Dear colleague,

The rotational diffusion coefficient of a methyl group in a threefold potential follows from two Boltzmann averages over one period of that potential. I derive it for a general coordinate $x$, which will become your torsion angle, and I ask you to grant these premises.

The motion is classical and overdamped: inertia is left out, the friction coefficient $\zeta$ does not depend on $x$, and the thermal noise has no memory. The temperature $T$ is uniform, $\beta=1/(k_BT)$, and the free diffusion coefficient is $D=k_BT/\zeta$. The potential is smooth and periodic, $V(x+L)=V(x)$, and $x$ runs over the whole real line. With a prime for the derivative with respect to $x$, the probability density $p(x,t)$ and its current $J$ obey the Smoluchowski equation

$$\frac{\partial p}{\partial t}=-J',\qquad J=-D\,(p'+\beta V'p)=-D\,e^{-\beta V}\left(e^{\beta V}p\right)'. \tag{1}$$

Angle brackets denote the unweighted average over one period, and two such averages get their own names:

$$\langle g\rangle=\frac1L\int_0^L g(x)\,dx,\qquad A=\langle e^{\beta V}\rangle,\qquad B=\langle e^{-\beta V}\rangle .$$

I write $\mathrm E[\dots]$ for an average over trajectories $x_t$. The effective diffusion coefficient is defined by the spreading at long times,

$$D_{\rm eff}=\lim_{t\to\infty}\frac{\mathrm E[(x_t-x_0)^2]}{2t}.$$

## Problem 1. Equilibrium and the motion of averages

*Find the stationary distribution of the position modulo $L$. Then find an equation of motion for the mean of a function $f(x_t)$.*

**Solution.** Fold the density into one period by forming $\hat p(x,t)=\sum_n p(x+nL,t)$, with $n$ running over the integers. Since $V$ is periodic, $\hat p$ obeys (1) with periodic boundary conditions. In a stationary state its current is a constant, and (1) gives

$$\left(e^{\beta V}\hat p\right)'=-\frac JD\,e^{\beta V}.$$

Integrate over one period. The left side gives zero and the right side gives $-JLA/D$, so $J=0$. Hence $e^{\beta V}\hat p$ is constant, and the normalised stationary density is $p_{\rm eq}=e^{-\beta V}/(LB)$.

For the mean square displacement I draw the starting point $x_0$ from $p_{\rm eq}$ in the interval $0\le x_0<L$. The unfolded density spreads, but the folded one stays equal to $p_{\rm eq}$. Every function $g$ of period $L$ therefore has the time-independent mean

$$\mathrm E[g(x_t)]=\frac{\langle g\,e^{-\beta V}\rangle}{B}. \tag{2}$$

Now let $f$ be smooth but not necessarily periodic, and let $p$ fall off fast enough at large $|x|$ for boundary terms to vanish. Multiply (1) by $f$ and integrate over the line. One integration by parts gives $\int f'J\,dx$. Insert the last form of $J$ and integrate by parts again:

$$\frac{d}{dt}\mathrm E[f(x_t)]=\mathrm E[(\mathcal Lf)(x_t)],\qquad \mathcal Lf=D\,e^{\beta V}\left(e^{-\beta V}f'\right)'=D\,(f''-\beta V'f'). \tag{3}$$

The operator $\mathcal L$ is called the backward operator.

## Problem 2. A coordinate without drift

*Construct a coordinate $y(x)$ with $\mathcal Ly=0$, $y(0)=0$ and $y(x+L)=y(x)+L$. Show that displacements measured in $y$ and in $x$ differ by less than one period.*

**Solution.** By (3), the condition $\mathcal Ly=0$ says that $e^{-\beta V}y'$ is a constant. The gain of $y$ over one period is this constant times $LA$, and it has to equal $L$. The constant is thus $1/A$, and

$$y(x)=\frac1A\int_0^x e^{\beta V(u)}\,du,\qquad y'=\frac{e^{\beta V}}{A}. \tag{4}$$

The new coordinate increases with $x$, fastest on the barriers and slowest in the wells. Its mean does not change in time, by (3).

Take any two points and write their separation as $\Delta x=nL+r$, with an integer $n$ and $0\le r<L$. Since $y$ is increasing and gains $L$ per period, the corresponding separation in $y$ is $\Delta y=nL+\tilde r$, with the same $n$ and $0\le\tilde r<L$. Subtraction gives

$$|\Delta x-\Delta y|<L, \tag{5}$$

however far apart the two points are.

## Problem 3. The Lifson–Jackson formula

*Calculate the mean square displacement in $y$, and deduce $D_{\rm eff}$.*

**Solution.** Fix the starting point, put $y_0=y(x_0)$, and apply $\mathcal L$ to $f=(y-y_0)^2$. The product rule gives

$$\mathcal L\,(y-y_0)^2=2(y-y_0)\,\mathcal Ly+2D\,y'^2=2D\,y'^2 .$$

The right side is periodic and does not contain $y_0$. After averaging over the starting point you may therefore use (2) in (3). With $\Delta y=y(x_t)-y(x_0)$,

$$\frac{d}{dt}\mathrm E[\Delta y^2]=\frac{2D}{B}\left\langle\frac{e^{2\beta V}}{A^2}\,e^{-\beta V}\right\rangle=\frac{2D}{AB}.$$

Since $\Delta y$ vanishes at $t=0$, we have $\mathrm E[\Delta y^2]=2Dt/(AB)$ at all times.

To return to $\Delta x=x_t-x_0$, use the triangle inequality for root mean squares. It says that the root mean squares of two random quantities differ by no more than the root mean square of their difference. With (5),

$$\left|\sqrt{\mathrm E[\Delta x^2]}-\sqrt{\frac{2Dt}{AB}}\,\right|\le L. \tag{6}$$

Divide by $\sqrt{2t}$ and let $t\to\infty$. The right side goes to zero, which proves the Lifson–Jackson formula

$$\boxed{D_{\rm eff}=\frac{D}{\langle e^{\beta V}\rangle\,\langle e^{-\beta V}\rangle}} \tag{7}$$

No condition on the height or the symmetry of the barriers was used. Inequality (6) also tells you how long to wait: the root mean square displacement differs from $\sqrt{2D_{\rm eff}t}$ by a fraction of at most $L/\sqrt{2D_{\rm eff}t}$, which is small for $t\gg L^2/D_{\rm eff}$.

## Problem 4. The potential slows the spreading

*Prove that $D_{\rm eff}\le D$, and find the leading effect of a weak potential.*

**Solution.** Write the product $AB$ as a double integral of $e^{\beta[V(u)-V(w)]}$. Exchanging the names of $u$ and $w$ reverses the sign of the exponent and leaves the integral unchanged. The mean of the two forms is

$$AB=\frac1{L^2}\int_0^L\!\!\int_0^L\cosh\big(\beta[V(u)-V(w)]\big)\,du\,dw. \tag{8}$$

The hyperbolic cosine equals 1 at zero argument and exceeds 1 at every other real argument. Hence $AB\ge1$ and $D_{\rm eff}\le D$, with equality for a constant potential and strict inequality for any other.

Equation (8) is unchanged when you add a constant to $V$, shift the origin of $x$, or replace $V$ by $-V$. A measurement of $D_{\rm eff}$ therefore cannot distinguish a potential from its inverted image.

For a weak potential, expand $\cosh\xi=1+\xi^2/2+O(\xi^4)$. The double average of $[V(u)-V(w)]^2$ is $2(\langle V^2\rangle-\langle V\rangle^2)$, so

$$\frac{D_{\rm eff}}{D}=1-\beta^2\left(\langle V^2\rangle-\langle V\rangle^2\right)+O(\beta^4). \tag{9}$$

The slowing begins in second order and is set by the variance of the potential.

## Problem 5. Drift under a small force

*Add a constant force $F$ in the direction of increasing $x$. Find the steady drift velocity $v$, and show that its linear term measures $D_{\rm eff}$.*

**Solution.** Equation (1) now holds with $W(x)=V(x)-Fx$ in place of $V$. The force $-W'$ is still periodic, so there is a periodic stationary density $\hat p$, normalised over one period, with a constant current $J$. Integrate $(e^{\beta W}\hat p)'=-Je^{\beta W}/D$ from $x$ to $x+L$ and use $W(x+L)=W(x)-FL$:

$$e^{\beta W(x)}\,\hat p(x)\left(1-e^{-\beta FL}\right)=\frac JD\int_x^{x+L}e^{\beta W(u)}\,du .$$

Solve for $\hat p$ and require that its integral over a period be 1, which fixes $J$. The mean velocity is the integral of the current over a period, $v=JL$, so

$$v=\frac{DL\left(1-e^{-\beta FL}\right)}{\displaystyle\int_0^L dx\int_x^{x+L}du\;e^{\beta[W(u)-W(x)]}}. \tag{10}$$

As $F\to0$, the numerator becomes $D\beta FL^2$ to first order. In the denominator $W$ becomes $V$, the inner integral covers one full period whatever the value of $x$, and the double integral becomes $L^2AB$. Therefore

$$\lim_{F\to0}\frac vF=\frac{\beta D}{AB}=\frac{D_{\rm eff}}{k_BT}.$$

The Einstein relation between mobility and diffusion thus holds in the periodic potential, with both quantities reduced by the same factor $AB$.

## Problem 6. The time for one hop

*Start the particle at a minimum of $V$, chosen as the origin. Call its first arrival at $+L$ or $-L$ a hop. Find the probability of each direction and the mean time $\tau$ that a hop takes.*

**Solution.** I use the backward equations for a Markov diffusion between two absorbing ends. The probability $P(x)$ of reaching $+L$ before $-L$ from a start at $x$ satisfies $\mathcal LP=0$, with $P(-L)=0$ and $P(L)=1$. The mean time $\Theta(x)$ to reach either end satisfies $\mathcal L\Theta=-1$, with $\Theta(\pm L)=0$.

The first problem is solved by the coordinate (4), because $y(\pm L)=\pm L$:

$$P(x)=\frac{y(x)+L}{2L},\qquad P(0)=\frac12 .$$

The two directions are equally probable, even when the potential has no mirror symmetry.

For the second problem define

$$h(x)=\frac1D\int_0^x du\;e^{\beta V(u)}\int_0^u dw\;e^{-\beta V(w)},$$

which satisfies $\mathcal Lh=1$ and $h(0)=0$. The combination

$$\Theta(x)=-h(x)+h(-L)+[h(L)-h(-L)]\,P(x)$$

obeys the equation and both boundary conditions. Hence $\tau=\Theta(0)=\tfrac12[h(L)+h(-L)]$.

In $h(-L)$, reverse the limits of both integrals and shift both variables by $L$. The outer integral then runs from $0$ to $L$, and the inner one from $u$ to $L$. In $h(L)$ the inner integral runs from $0$ to $u$. The two inner integrals add up to one full period, so $h(L)+h(-L)=L^2AB/D$ and

$$\tau=\frac{L^2}{2D_{\rm eff}}. \tag{11}$$

After a hop the particle faces the same problem again, shifted by one period, and it has no memory of the past. By the law of large numbers, a long time $t$ contains $t/\tau$ hops, half of them in each direction. The hop rate in one direction is therefore

$$\kappa=\frac1{2\tau}=\frac{D_{\rm eff}}{L^2}. \tag{12}$$

This relation holds at every barrier height.

## Problem 7. The Kramers limit

*Let each period contain one minimum $x_a$ and one maximum $x_b$, with $x_a<x_b<x_a+L$ and with nonzero curvature at both. Put $\Delta V=V(x_b)-V(x_a)$. Derive the Kramers rate $k$ for crossing one barrier in one direction, and compare it with $D_{\rm eff}$.*

**Solution.** The Kramers rate is the high-barrier form of a steady flux divided by the population of the well that feeds it. Hold the density at $x_a$ fixed, write $c=e^{\beta V(x_a)}p(x_a)$, and absorb the particles at the next minimum, so that $p(x_a+L)=0$. Integrating the last form of the current in (1) between the two minima gives

$$J=\frac{Dc}{\int_{x_a}^{x_a+L}e^{\beta V}dx}=\frac{Dc}{LA}.$$

Count the population $N$ of the well with the local equilibrium density $c\,e^{-\beta V}$, between the two maxima $x_b-L$ and $x_b$. This gives $N=cLB$. The ratio is $J/N=D/(L^2AB)$, which is the hop rate (12).

Now let $\beta\Delta V\to\infty$ at a fixed shape of the potential. The integral $LA$ is dominated by the maximum and $LB$ by the minimum. Laplace's method replaces $V$ near each of these points by its parabola and gives

$$LA\sim e^{\beta V(x_b)}\sqrt{\frac{2\pi}{\beta|V''(x_b)|}},\qquad LB\sim e^{-\beta V(x_a)}\sqrt{\frac{2\pi}{\beta V''(x_a)}},$$

where $\sim$ means that the ratio of the two sides tends to 1. With $\beta D=1/\zeta$, the flux over population takes the overdamped Kramers form

$$k=\frac{\sqrt{V''(x_a)\,|V''(x_b)|}}{2\pi\zeta}\;e^{-\beta\Delta V}, \tag{13}$$

and (12) becomes

$$D_{\rm eff}\sim kL^2. \tag{14}$$

Each well has two exits, so the total rate of escape from it is $2k$. If you work with that total rate, you must multiply it by $L^2/2$ to obtain $D_{\rm eff}$.

## Problem 8. The cosine potential

*Evaluate $D_{\rm eff}$ for $V=V_0\cos(2\pi x/L)$ with $V_0>0$. Find its limits, including the first correction to (14).*

**Solution.** Put $z=\beta V_0$ and $\theta=2\pi x/L$. The modified Bessel function of order zero has the integral representation

$$I_0(z)=\frac1\pi\int_0^\pi e^{z\cos\theta}\,d\theta ,$$

so $A=I_0(z)$. A shift by half a period reverses the sign of $V$, so $B=I_0(z)$ as well. Equation (7) gives

$$D_{\rm eff}=\frac{D}{I_0(\beta V_0)^2}. \tag{15}$$

For small $z$, the series $I_0=1+z^2/4+O(z^4)$ gives $D_{\rm eff}/D=1-z^2/2+O(z^4)$. This agrees with (9), since the variance of the cosine potential is $V_0^2/2$.

For large $z$, substitute $s=\sin(\theta/2)$, so that $\cos\theta=1-2s^2$:

$$I_0(z)=\frac{2e^z}{\pi}\int_0^1\frac{e^{-2zs^2}}{\sqrt{1-s^2}}\,ds .$$

By Watson's lemma you may expand $(1-s^2)^{-1/2}=1+s^2/2+\dots$ and extend the integral to infinity. The two Gaussian integrals give

$$I_0(z)=\frac{e^z}{\sqrt{2\pi z}}\left[1+\frac1{8z}+O(z^{-2})\right].$$

The barrier is $\Delta V=2V_0$, and the curvature has the magnitude $V_0(2\pi/L)^2$ at both the minimum and the maximum. The Kramers rate (13) is thus

$$k=\frac{2\pi zD}{L^2}\,e^{-2z}. \tag{16}$$

Dividing (15) by $kL^2$ gives

$$\frac{D_{\rm eff}}{kL^2}=\frac{e^{2z}}{2\pi z\,I_0(z)^2}=1-\frac1{4z}+O(z^{-2}). \tag{17}$$

This confirms (14). The limit is approached from below, and the leading relative correction has the size $k_BT/(2\Delta V)$.

How high must the barrier be before you can use the Kramers rate? The figure shows the exact ratio $D_{\rm eff}/D$ from (15), which depends on $z$ alone, together with the Kramers value $kL^2/D=2\pi z\,e^{-2z}$ and that value multiplied by the factor $1-1/(4z)$ from (17). The Kramers value lies too high over the plotted range and approaches the exact curve only slowly as the barrier grows, whereas the corrected value stays close to it from about $z=1$ upward, that is, for barriers above about $2k_BT$.

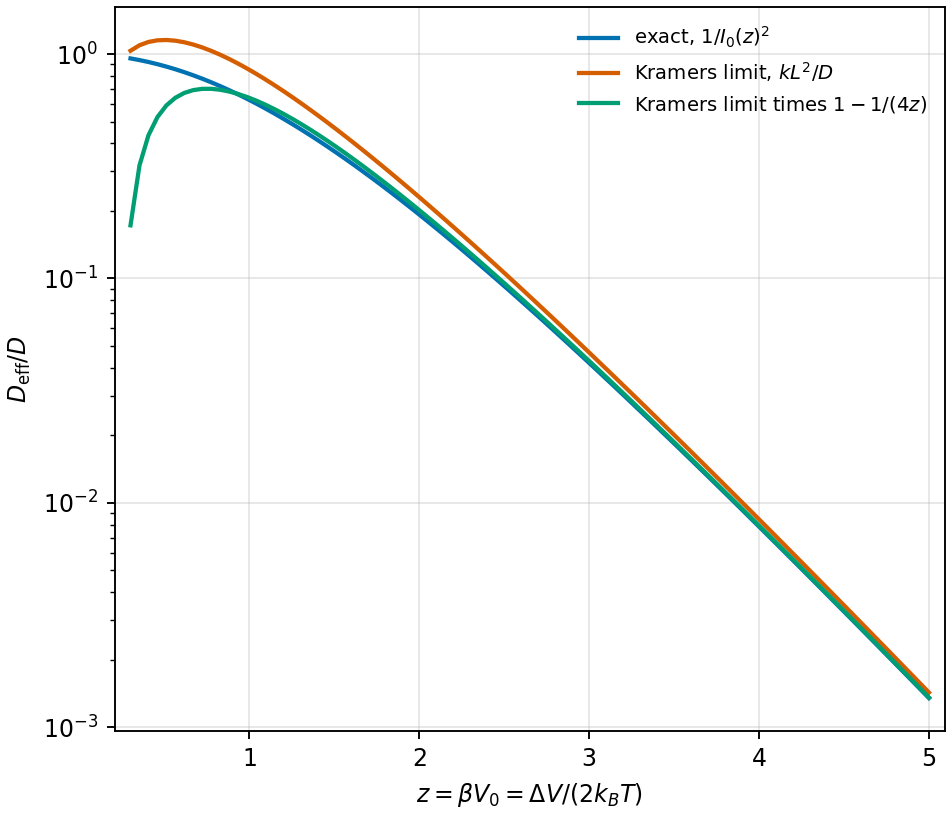

## Problem 9. Rotational diffusion of a methyl group

*Treat the methyl group as a rigid classical rotor on a fixed axis, overdamped as in (1), in the potential*

$$V(\phi)=\frac{V_3}{2}\,(1-\cos3\phi).$$

*Take an assumed barrier $V_3$ of 120 meV and an assumed rotational friction coefficient $\zeta$ of 100 meV ps, both independent of temperature. Find the effective diffusion coefficient, the hop rate, the Kramers rate and the activation energy at 150, 200, 300 and 400 K.*

**Solution.** Let $\phi$ be the angle of one marked C–H bond, measured in radians and followed continuously through full turns, so that it runs over the whole real line. The friction coefficient is the ratio of torque to angular velocity, and $D=k_BT/\zeta$ is the rotational diffusion coefficient without the barrier.

The period is $L=2\pi/3$. Subtracting the constant $V_3/2$ and shifting the angle by $\pi/3$ turns the potential into that of Problem 8, with $V_0=V_3/2$. By Problem 4 neither change affects $D_{\rm eff}$. Equations (15), (12) and (16) become

$$D_{\rm eff}=\frac{k_BT}{\zeta\,I_0(z)^2},\qquad z=\frac{V_3}{2k_BT}, \tag{18}$$

$$\kappa=\frac{9D_{\rm eff}}{4\pi^2},\qquad k=\frac{9V_3}{4\pi\zeta}\,e^{-V_3/k_BT}. \tag{19}$$

The argument of the Bessel function contains half the barrier height, while the Kramers exponent contains the whole of it.

Define the activation energy as the local slope of your Arrhenius plot, $E_a=-\partial\ln D_{\rm eff}/\partial\beta$, at fixed $\zeta$ and $V_3$. With $dI_0/dz=I_1$, the modified Bessel function of order one, (18) gives

$$E_a=k_BT+V_3\,\frac{I_1(z)}{I_0(z)}. \tag{20}$$

The first term comes from the temperature dependence of $D$, and the second from the barrier. The following numbers belong to the model rotor with the assumed parameters.

| $T$ (K) | $z$ | $D$ (rad²/ns) | $D_{\rm eff}$ (rad²/ns) | $\kappa$ (1/ns) | $k/\kappa$ | $E_a$ (meV) |
|---|---|---|---|---|---|---|
| 150 | 4.64 | 129 | 0.329 | 0.0751 | 1.06 | 119 |
| 200 | 3.48 | 172 | 3.27 | 0.745 | 1.09 | 118 |
| 300 | 2.32 | 259 | 31.3 | 7.14 | 1.16 | 115 |
| 400 | 1.74 | 345 | 94.1 | 21.5 | 1.23 | 112 |

At 300 K the barrier slows the diffusion by a factor of 8.26, and the mean time between hops is $\tau$ = 70.1 ps. After 100 ns at this temperature, the root mean square angle of rotation is $\sqrt{2D_{\rm eff}t}$ = 79.1 rad, with an error that (6) bounds by 2.09 rad.

The Kramers rate exceeds the hop rate at all four temperatures, by 6.4 percent at the lowest and by 23 percent at the highest. The activation energy lies below $V_3$ in every row. If you read the Arrhenius slope of this rotor at 300 K as its barrier, you would underestimate the barrier by 4.9 meV.

## Problem 10. From the loss of orientation to the diffusion coefficient

*Suppose that you observe the orientational correlation $C(t)=\mathrm E[\cos(\phi_t-\phi_0)]$ of the same rotor in equilibrium, and cannot count full turns. Relate its decay to $D_{\rm eff}$ in a model of jumps between three sites. Then compare with the slowest decay rate that (1) gives for $C(t)$.*

**Solution.** In the jump model the rotor sits at one of the angles $\phi_j=2\pi j/3$, with $j$ taken modulo 3, and moves to each neighbour at the constant rate $\kappa$. The occupation probabilities obey

$$\frac{dP_j}{dt}=\kappa\,(P_{j+1}+P_{j-1}-2P_j).$$

Multiply by $e^{i\phi_j}$ and sum over $j$. The mean of $e^{i\phi}$ decays at the rate $2\kappa[1-\cos(2\pi/3)]=3\kappa$. The jump model thus gives

$$C(t)=e^{-3\kappa t},\qquad 3\kappa=\frac{27}{4\pi^2}\,D_{\rm eff}. \tag{21}$$

For the continuous motion, solve (1) on the circle $0\le\phi<2\pi$. Let $\rho\propto e^{-\beta V}$ be the equilibrium density normalised on that circle, and substitute $p=\sqrt\rho\,\psi$. Equation (1) becomes $\partial\psi/\partial t=-DH\psi$, with the Hermitian operator

$$H=-\frac{d^2}{d\phi^2}+\frac{\beta^2V'^2}{4}-\frac{\beta V''}{2}=-\frac{d^2}{d\phi^2}+\frac{9z^2}{8}-\frac{9z}{2}\cos3\phi-\frac{9z^2}{8}\cos6\phi .$$

To obtain $C(t)$, propagate the initial function $e^{i\phi}\rho$ with (1), multiply by $e^{-i\phi}$, integrate, and take the real part. In terms of $\chi=e^{i\phi}\sqrt\rho$ this reads

$$C(t)=\int_0^{2\pi}\chi^*\,e^{-DHt}\,\chi\;d\phi ,$$

which is already real because $H$ is Hermitian.

Since $\sqrt\rho$ has the period $2\pi/3$, the function $\chi$ is a combination of the orthonormal waves $e^{i(1+3n)\phi}/\sqrt{2\pi}$ with integer $n$. The operator $H$ couples these waves among themselves, and its nonzero matrix elements are

$$H_{nn}=(1+3n)^2+\frac{9z^2}{8},\qquad H_{n,n\pm1}=-\frac{9z}{4},\qquad H_{n,n\pm2}=-\frac{9z^2}{16}.$$

Hence $C(t)$ is a sum of exponentials whose rates are $D$ times the eigenvalues of this matrix. Call the smallest of these rates $\Gamma$. Diagonalising the matrix for $|n|\le10$ gives the values below.

| $T$ (K) | $3\kappa$ (1/ns) | $\Gamma$ (1/ns) | $\Gamma/(3\kappa)$ |
|---|---|---|---|
| 150 | 0.2252 | 0.2253 | 1.0003 |
| 200 | 2.234 | 2.240 | 1.0026 |
| 300 | 21.41 | 21.87 | 1.0215 |
| 400 | 64.38 | 68.13 | 1.0583 |

The ratio exceeds 1 in every row and comes closer to 1 as the temperature falls. You can therefore estimate the rotational diffusion coefficient of this model methyl group from its slowest orientational decay as $4\pi^2\Gamma/27$. That estimate lies above the Lifson–Jackson value (18) by 5.8 percent at 400 K, by 2.2 percent at 300 K and by 0.029 percent at 150 K.